A lossless, free-standing nickel film, dense on one side and porous on the other, reflects neutrons equally well in either orientation. A known Ni layer in front, 10 or 20 nm thick, can reveal which way round the film sits. Many would claim: "Choose the 10 nm layer. Its calculated contrast peaks higher, so it is the better reference."

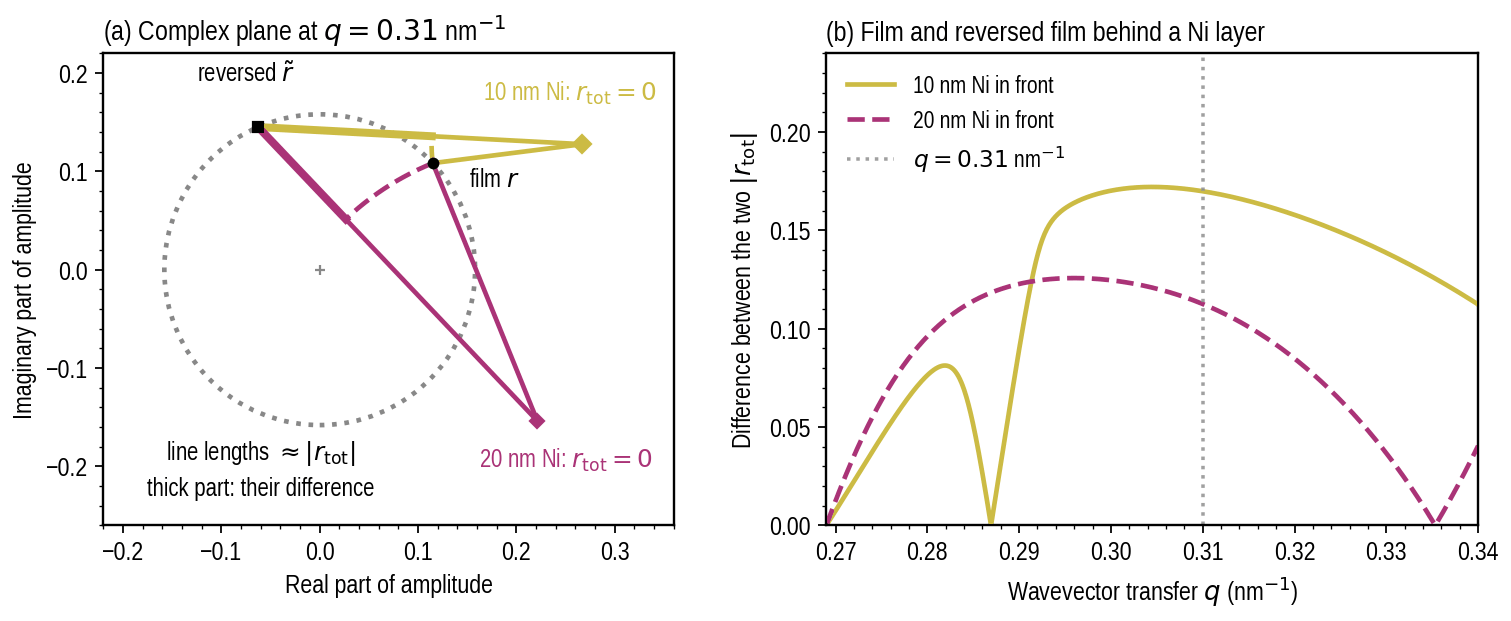

In panel (b), the claim holds only to the right of the point where the curves cross. To the left, the 20 nm layer separates the orientations better, and within that stretch the solid curve drops to zero.

Panel (a) shows what such a zero requires. The film amplitude $r$ and its reversed partner $\tilde r$ lie on one circle about the origin. A reference layer is blind when its diamond, the film amplitude that would cancel the total reflection $r_{\rm tot}$, is equally far from both. The diamond then lies on the line through the origin that bisects the angle between $r$ and $\tilde r$. Changing the layer's thickness moves the diamond off that line.

So a third option is to measure with both. Above each curve's interior zero, the other curve still stands near 0.12. Only at the left edge does the pair fail: there $r=\tilde r$, and no front layer can help.